**Student:** The Lamb dip formula for a single-mode gas laser,

$$I\propto\frac{1-e^{d^2/(ku)^2}/r}{1+\gamma^2/(\gamma^2+d^2)},$$

has a central dip for $r-1>2(\gamma/ku)^2$. It assumes the Doppler limit, $\gamma\ll ku$. Where does that enter?

**Lecturer:** In two velocity integrals. Here $d$ is the detuning from line centre, $\gamma$ the homogeneous half width at half maximum (both angular frequencies), $k$ the wavenumber, and $r$ the inversion divided by its line-centre threshold value. The inversion is Maxwellian, $\propto e^{-v^2/u^2}$. Set $x=d/ku$, $y=\gamma/ku$, $t=v/u$ and $L(z)=y^2/(y^2+z^2)$.

Each of the two travelling waves burns a hole. To first order in the scaled intensity $I$, and without population gratings, gain equals loss when $I=[G(x)-G(0)/r]/S(x)$, with

$$G=\int\frac{e^{-t^2}}{\sqrt\pi}L(x-t)\,dt,$$

$$S=\int\frac{e^{-t^2}}{\sqrt\pi}L(x-t)\,[L(x-t)+L(x+t)]\,dt,$$

both over all $t$. For $y\ll1$, pull out the Maxwell factor at resonance: $G\approx\sqrt\pi\,y\,e^{-x^2}$ and $S\approx\tfrac12\sqrt\pi\,y\,e^{-x^2}[1+L(x)]$. Their ratio is your formula.

**Student:** Then both integrals need correcting.

**Lecturer:** Not at first order in $y$. In $S$, put $t=y\tau$ and $x=y\xi$. The product of Lorentzians falls as $\tau^{-4}$, so expanding $e^{-y^2\tau^2}$ changes $S$ by a relative order $y^2$. The same holds for its curvature at the centre. But $G$ contains a single Lorentzian, whose wings fall as $\tau^{-2}$, and the next integral diverges. Use instead

$$\frac{y}{y^2+(x-t)^2}=\int_0^\infty e^{-ys}\cos[(x-t)s]\,ds,$$

which gives

$$G=y\int_0^\infty e^{-s^2/4-ys}\cos(xs)\,ds.$$

Expand to first order in $y$ and second in $x$:

$$\frac{G}{\sqrt\pi\,y}\approx1-\frac{2y}{\sqrt\pi}-x^2\left(1-\frac{4y}{\sqrt\pi}\right).$$

Hence $G\approx G(0)(1-cx^2)$ with $c\approx1-2y/\sqrt\pi$.

**Student:** And the dip?

**Lecturer:** Write $S\approx S(0)(1-\sigma x^2)$, where $\sigma\approx1/(2y^2)$. The centre is a minimum of $I$ if $\sigma>cr/(r-1)$, that is, if $r-1>c/(\sigma-c)$. To first correction,

$$r-1>2y^2\left(1-\frac{2y}{\sqrt\pi}\right).$$

**Student:** So homogeneous broadening helps the dip? That sounds backwards.

**Lecturer:** It flattens the gain maximum that the dip must overcome, which lowers the bracket. The prefactor $2y^2$ still grows. At fixed $ku$ the corrected onset rises with $\gamma$ as long as $y<\sqrt\pi/3$.

**Student:** Does it matter for a water-vapour laser at 28 µm?

**Lecturer:** Take a model with an assumed gas temperature of 400 K and an assumed $\gamma$ of 1.2 × 10⁷ s⁻¹. For a molecular mass of 18.015 amu, $u=\sqrt{2k_BT/M}$ is 608 m/s and $ku$ is 1.36 × 10⁸ s⁻¹, so $y$ is 0.0880.

| Onset of the dip | $r-1$ |
|---|---|
| Doppler limit | 0.0155 |
| with first correction | 0.0140 |
| both integrals done numerically | 0.0140 |

The first correction lowers the required excess excitation $r-1$ by 9.93 %.

Expanding $G$ to first order in $y$, with $S$ left at its Doppler limit, gave the corrected onset, which is plotted here against $\gamma$ together with the Doppler limit and the numerical result, for $ku$ fixed at 1.36 × 10⁸ s⁻¹. As $\gamma$ grows, the Doppler limit rises further and further above the numerical onset, while the corrected formula stays much closer to it.

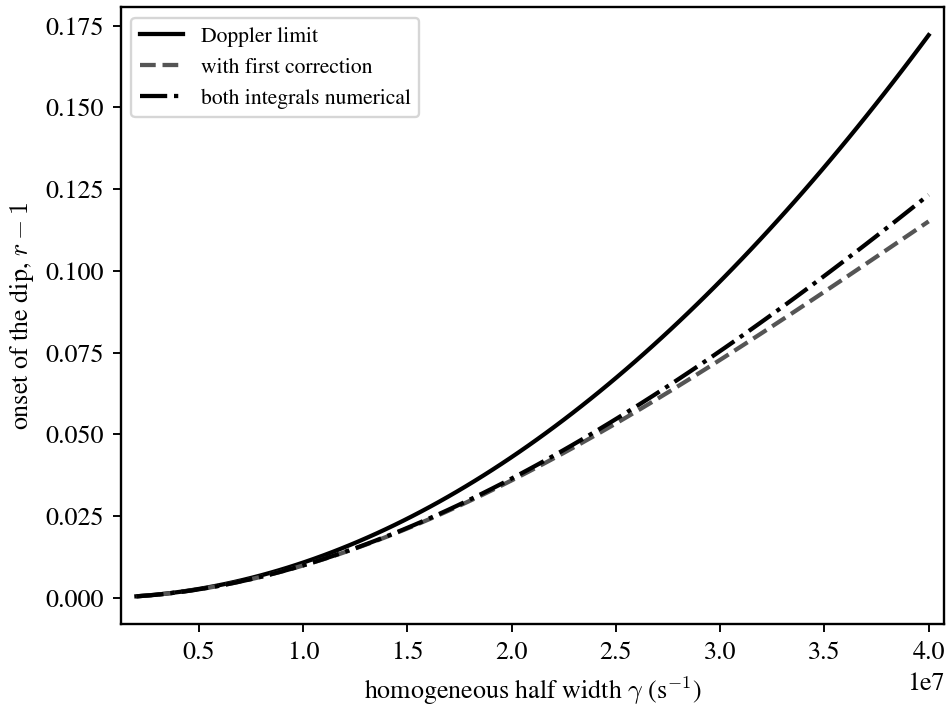

